# Apparent heat of solution of a molecule in a silica cage

**Premises and conventions.** A linear molecule of mass $m$ dissolves without reaction in a rigid silica network. The network offers $N_s$ equivalent cages per volume, each holding at most one molecule. The gas is ideal, at pressure $p$ and temperature $T$, and in equilibrium with the oxide. $C$ is the number of dissolved molecules per volume of oxide.

The energy $E_s$ is the potential energy of the molecule at the minimum of the cage potential, minus that of a molecule far away in the gas. A positive $E_s$ means that the cage costs energy. Electronic state and bond vibration are the same in cage and gas. The motion of the centre of mass in the cage is separable from the rotation. $N_s$, $E_s$ and all force constants are independent of temperature. Rotations and librations are classical throughout.

The Henry constant is $K=C/p$ in the limit of low pressure. The apparent heat of solution is the slope of the Arrhenius plot,

$$Q=-\frac{d\ln K}{d(1/kT)}=kT^2\,\frac{d\ln K}{dT}.\tag{1}$$

## Problem 1. From equilibrium to the Henry constant

Let $q_c$ be the partition function of the cage vibrations and rotation, with energies counted from the cage minimum. Let $q_g$ be the rotational partition function in the gas. Express $K$ through $q_c$, $q_g$ and the thermal wavelength $\Lambda=h/\sqrt{2\pi mkT}$.

**Solution.** Write $\lambda=e^{\mu/kT}$ for the activity and $q_v$ for the common factor of bond vibration and electronic state. A cage is either empty, with weight 1, or filled, with weight $\lambda q_vq_ce^{-E_s/kT}$. The filled fraction is therefore

$$\theta=\frac{\lambda q_vq_c e^{-E_s/kT}}{1+\lambda q_vq_c e^{-E_s/kT}} .$$

The ideal gas has the number density $p/kT=\lambda q_vq_g/\Lambda^3$, which gives

$$\lambda=\frac{p\,\Lambda^3}{kT\,q_vq_g}.$$

Equilibrium makes $\lambda$ the same in both phases. On insertion $q_v$ cancels. As $p\to0$ the denominator of $\theta$ tends to 1, and $C=N_s\theta$ yields

$$K=N_s\,\frac{\Lambda^3}{kT}\,\frac{q_c}{q_g}\,e^{-E_s/kT}.\tag{2}$$

At finite pressure the same fraction obeys $\theta/(1-\theta)=Kp/N_s$, hence $C=Kp(1-\theta)$. The relative departure from Henry's law equals the filled fraction.

## Problem 2. Three classical cage vibrations

The centre of mass vibrates harmonically with angular frequency $\omega$ in each of three directions, and the molecule rotates as freely as in the gas. Find $K$ and its power of $T$.

**Solution.** For one direction the classical partition function is

$$\frac1h\int_{-\infty}^{\infty}\!dP\,e^{-P^2/2mkT}\int_{-\infty}^{\infty}\!dx\,e^{-m\omega^2x^2/2kT}
=\frac{1}{h}\sqrt{2\pi mkT}\,\sqrt{\frac{2\pi kT}{m\omega^2}}=\frac{kT}{\hbar\omega}.$$

Free rotation contributes the same factor $q_g$ to the cage as to the gas, so $q_c/q_g=(kT/\hbar\omega)^3$. Multiplication by $\Lambda^3$ removes Planck's constant:

$$\Lambda^3\left(\frac{kT}{\hbar\omega}\right)^3=\left(\frac{2\pi kT}{m\omega^2}\right)^{3/2}\equiv v_f .$$

The quantity $v_f$ is a volume, namely the integral of the Boltzmann factor of the vibrational potential over position. Equation (2) becomes

$$K_{\rm free}=\frac{N_s v_f}{kT}\,e^{-E_s/kT}\;\propto\;T^{1/2}e^{-E_s/kT}.\tag{3}$$

The volume supplies $T^{3/2}$ and the conversion from gas density to pressure supplies $T^{-1}$.

## Problem 3. Apparent heat with free rotation

(a) Find $Q$ from (3). (b) Confirm it by counting energies. (c) Find the slope when the dissolved concentration is divided by the gas density $p/kT$ instead of by $p$.

**Solution.** (a) The logarithm is $\ln K_{\rm free}=\text{const}+\tfrac12\ln T-E_s/kT$. Differentiation according to (1) gives

$$Q_{\rm free}=E_s+\tfrac12kT.\tag{4}$$

(b) Applied to (2), the derivative $kT^2\,d/dT$ returns the mean energy in the cage minus the enthalpy per molecule in the gas. The contributions are:

| Contribution | Cage | Gas |
|---|---|---|
| Potential minimum | $E_s$ | 0 |
| Centre of mass | $3kT$ | $\tfrac32kT$ |
| Free rotation | $kT$ | $kT$ |
| Pressure times volume | 0 | $kT$ |

The difference is $E_s+4kT-\tfrac72kT=E_s+\tfrac12kT$, in agreement with (4).

(c) The dimensionless solubility is $S=C/(p/kT)=K\,kT$. The extra factor $T$ adds $kT$ to the slope, which becomes $E_s+\tfrac32kT$. The quantity on the vertical axis must therefore be stated before a slope is turned into $E_s$.

## Problem 4. From free rotation to libration

The cage now exerts an orienting potential $U(\vartheta)=V(1-\cos\vartheta)$ with $V>0$, where $\vartheta$ is the angle between the molecular axis, taken from one end atom to the other, and a fixed direction. The energy $E_s$ refers to the minimum at $\vartheta=0$.

(a) Find the factor $f$ by which $U$ changes the rotational partition function. (b) Find its contribution to $Q$. (c) Show that a deep well gives two classical librations, and state $Q$. (d) Find how deep the well must be.

**Solution.** (a) For moment of inertia $I$, the kinetic energy of the linear rotor is $(P_\vartheta^2+P_\varphi^2/\sin^2\vartheta)/2I$. The integral over both momenta equals $2\pi IkT\sin\vartheta$. The partition function in the cage is thus

$$q_r=\frac{2\pi IkT}{h^2}\int_0^{2\pi}\!d\varphi\int_0^{\pi}\!d\vartheta\,\sin\vartheta\,e^{-U/kT}.$$

For $U=0$ it is $q_g=2IkT/\hbar^2$. With $v=V/kT$ and $u=\cos\vartheta$ the ratio is

$$f=\frac{q_r}{q_g}=\frac12\int_{-1}^{1}e^{-v(1-u)}\,du=\frac{1-e^{-2v}}{2v}.\tag{5}$$

The Henry constant is $K=K_{\rm free}f$.

(b) Since $v\propto1/T$, the operation $T\,d/dT$ equals $-v\,d/dv$. It gives

$$kT^2\frac{d\ln f}{dT}=kT\,g(v),\qquad g(v)=1-\frac{2v}{e^{2v}-1}.\tag{6}$$

The apparent heat for any well depth is $Q=E_s+kT\left[\tfrac12+g(v)\right]$.

The function $y/(e^y-1)$ falls for $y>0$: its derivative has the sign of $e^y-1-ye^y$, which vanishes at $y=0$ and has the negative slope $-ye^y$. Hence $g$ rises steadily from 0 at $v\to0$ to 1 at $v\to\infty$.

(c) Near the minimum $U\approx\tfrac12V\vartheta^2$. The axis performs two librations of angular frequency $\omega_L=\sqrt{V/I}$, with the classical partition function $(kT/\hbar\omega_L)^2$. Division by $q_g$ gives

$$\frac{(kT)^2I/(\hbar^2V)}{2IkT/\hbar^2}=\frac{kT}{2V},$$

which is the limit of (5) for large $v$. This extra factor $T$ turns $T^{1/2}$ into $T^{3/2}$:

$$K_{\rm lib}\propto T^{3/2}e^{-E_s/kT},\qquad Q_{\rm lib}=E_s+\tfrac32kT.\tag{7}$$

Equipartition gives the same count. Each libration has a mean potential energy $\tfrac12kT$ that the free rotation lacks, and two of them add $kT$.

(d) Half of the additional $kT$ is present when $g=\tfrac12$. The root of (6) is $V/kT=$ 0.628. The additional heat falls short of $kT$ by one hundredth when $V/kT=$ 3.24.

The curve rises steadily from the level of free rotation to that of two classical librations. It shows $(Q-E_s)/kT$ against $V/kT$ for three classical cage vibrations and the orienting potential $U(\vartheta)$. The vertical line at $V/kT=$ 0.628 marks the point halfway between the two levels.

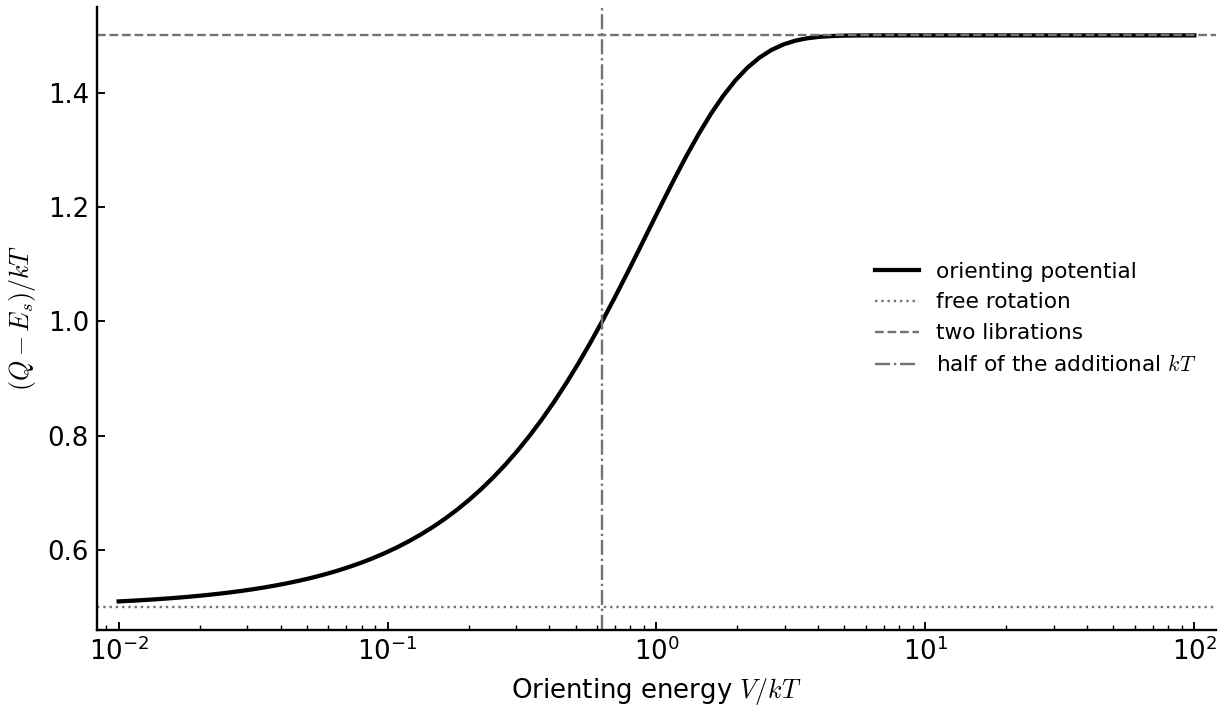

## Problem 5. Quantum correction of the cage vibrations

Replace the three classical vibrations by quantum oscillators, with energies still counted from the potential minimum. Find the change $\Delta Q$ and its leading term for small $\hbar\omega/kT$.

**Solution.** One oscillator with levels $\hbar\omega(n+\tfrac12)$ has the partition function $1/[2\sinh(\hbar\omega/2kT)]$. Its mean energy is

$$kT^2\frac{d}{dT}\ln\frac{1}{2\sinh(\hbar\omega/2kT)}=\frac{\hbar\omega}{2}\coth\frac{\hbar\omega}{2kT}.$$

The classical value is $kT$. With $y=\hbar\omega/2kT$, three oscillators change the apparent heat by

$$\Delta Q=3kT\,(y\coth y-1).\tag{8}$$

The series $y\coth y=1+y^2/3+\dots$ gives the leading term $\Delta Q\approx(\hbar\omega)^2/4kT$. The correction is positive at leading order and decreases as $1/T$.

## Problem 6. A slope from two temperatures

Henry constants $K_1$ and $K_2$ are known at $T_1<T_2$, and $K\propto T^{n}e^{-E_s/kT}$. Find the slope $\bar Q$ of the straight line through the two points in the Arrhenius plot.

**Solution.** The slope is

$$\bar Q=\frac{k\ln(K_2/K_1)}{1/T_1-1/T_2}.$$

Insertion of the two Henry constants gives

$$\bar Q=E_s+n\,kT^*,\qquad T^*=\frac{\ln(T_2/T_1)}{1/T_1-1/T_2}=\frac{T_1T_2\ln(T_2/T_1)}{T_2-T_1}.\tag{9}$$

The temperature $T^*$ is the mean of $T$ over the interval of $1/T$, because $\int T\,d(1/T)$ taken from $1/T_2$ to $1/T_1$ equals $\ln(T_2/T_1)$. It therefore lies between $T_1$ and $T_2$. The local result $E_s+nkT$ carries over to the finite interval with $T$ replaced by $T^*$.

For the orienting potential of Problem 4 the factor $f$ enters through its values at the two temperatures:

$$\bar Q=E_s+\tfrac12kT^*+\frac{k\ln(f_2/f_1)}{1/T_1-1/T_2}.\tag{10}$$

## Problem 7. CO in the oxide on silicon carbide at 1200 °C

The oxide on silicon carbide is modelled as the rigid silica network of the premises, in equilibrium with CO at 100 kPa. Two constructed readings, which are data of this exercise and not measurements, flank the temperature of interest:

| Temperature (°C) | Dissolved CO (cm⁻³) |
|---|---|
| 1100 | 1.1 × 10¹⁵ |
| 1300 | 1.4 × 10¹⁵ |

The zero of the Celsius scale lies at 273.15 K. The molecular mass is 28 amu. The model assumes a cage vibration quantum $\hbar\omega$ of 10 meV and, for the case of hindered rotation, an orienting energy $V$ of 100 meV.

(a) Find the apparent heat. (b) Find $E_s$ for free rotation, for hindered rotation and for two classical librations. (c) Check the classical vibrations and the low filling for the case of free rotation. (d) Decide whether a third reading at 1200 °C can tell free rotation from libration.

**Solution.** (a) Both readings belong to the same pressure, so $K_2/K_1=C_2/C_1$. The slope is

$\bar Q=$ 224.5 meV.

(b) Equation (9) gives $T^*=$ 1469 K, compared with 1473 K at 1200 °C. The thermal energy to be used is $kT^*=$ 126.6 meV. The three cases follow from

$$E_s^{\rm free}=\bar Q-\tfrac12kT^*,\qquad E_s^{\rm lib}=\bar Q-\tfrac32kT^*,$$

and from (10) for the hindered rotor, with $f_1=$ 0.482 and $f_2=$ 0.523. The last column is the local apparent heat at 1200 °C, computed from $E_s+kT\left[\tfrac12+g\right]$ with $g=0$ for free rotation and $g=1$ for librations.

| Rotation in the cage | $E_s$ (meV) | Local $Q$ (meV) |
|---|---|---|
| Free | 161.2 | 224.7 |
| Hindered, $V$ as assumed | 86.5 | 224.8 |
| Two classical librations | 34.6 | 225.0 |

The same two readings thus lead to cage energies that differ by $kT^*$ between the first and the last row. Taking $\bar Q$ itself for $E_s$ would overstate the cage energy by a factor of 1.39 for free rotation and 6.48 for librations.

The assumed $V$ lies between the two limits. At 1200 °C half of the additional $kT$ is reached at $V=$ 79.7 meV, and all but one hundredth of it at $V=$ 411 meV, by Problem 4(d).

(c) At 1200 °C equation (8) gives $\Delta Q=$ 0.20 meV for the assumed vibration quantum. This is less than one hundredth of $\tfrac12kT$, so the classical treatment of the three vibrations stands in this model.

For the filling, (3) is solved for the cage density at $T_1$:

$$N_s=\frac{C_1}{p}\,\frac{kT_1}{v_f(T_1)}\,e^{E_s^{\rm free}/kT_1}.$$

The result is $N_s=$ 6.96 × 10²⁰ cm⁻³. The filled fraction at the higher reading is $C_2/N_s=$ 2.0 × 10⁻⁶. By Problem 1 this is also the relative departure from Henry's law. The cage density rests on the assumed vibration quantum, whereas the classical values of $E_s$ for free rotation and for librations do not.

(d) Each model is fitted to the two end readings and evaluated at the middle temperature $T_0$:

$$C(T_0)=C_1\left(\frac{T_0}{T_1}\right)^{n}\exp\!\left[\frac{E_s}{k}\left(\frac1{T_1}-\frac1{T_0}\right)\right].$$

With $n=\tfrac12$ and $E_s^{\rm free}$ the concentration is 1.250 × 10¹⁵ cm⁻³. With $n=\tfrac32$ and $E_s^{\rm lib}$ it is 1.247 × 10¹⁵ cm⁻³. The free-rotation value is larger by 0.23 percent.

The order of the two values follows from the shape of the curves. As a function of $1/T$, the term $n\ln T=-n\ln(1/T)$ is convex. With the ends fixed, a larger $n$ makes the curve sag further below the straight line.

A third reading separates the two models if the combined relative error of the comparison, including that from the end readings, is smaller than this difference. Otherwise the rotational state must be known from elsewhere before $E_s$ can be assigned.

**Final result.** For three classical cage vibrations, an Arrhenius plot of $C/p$ gives

$$Q=E_s+\tfrac12kT\ \text{(free rotation)},\qquad Q=E_s+\tfrac32kT\ \text{(two classical librations)}.$$

At 1200 °C the terms to be subtracted from the local slope are 63.5 meV and 190.4 meV.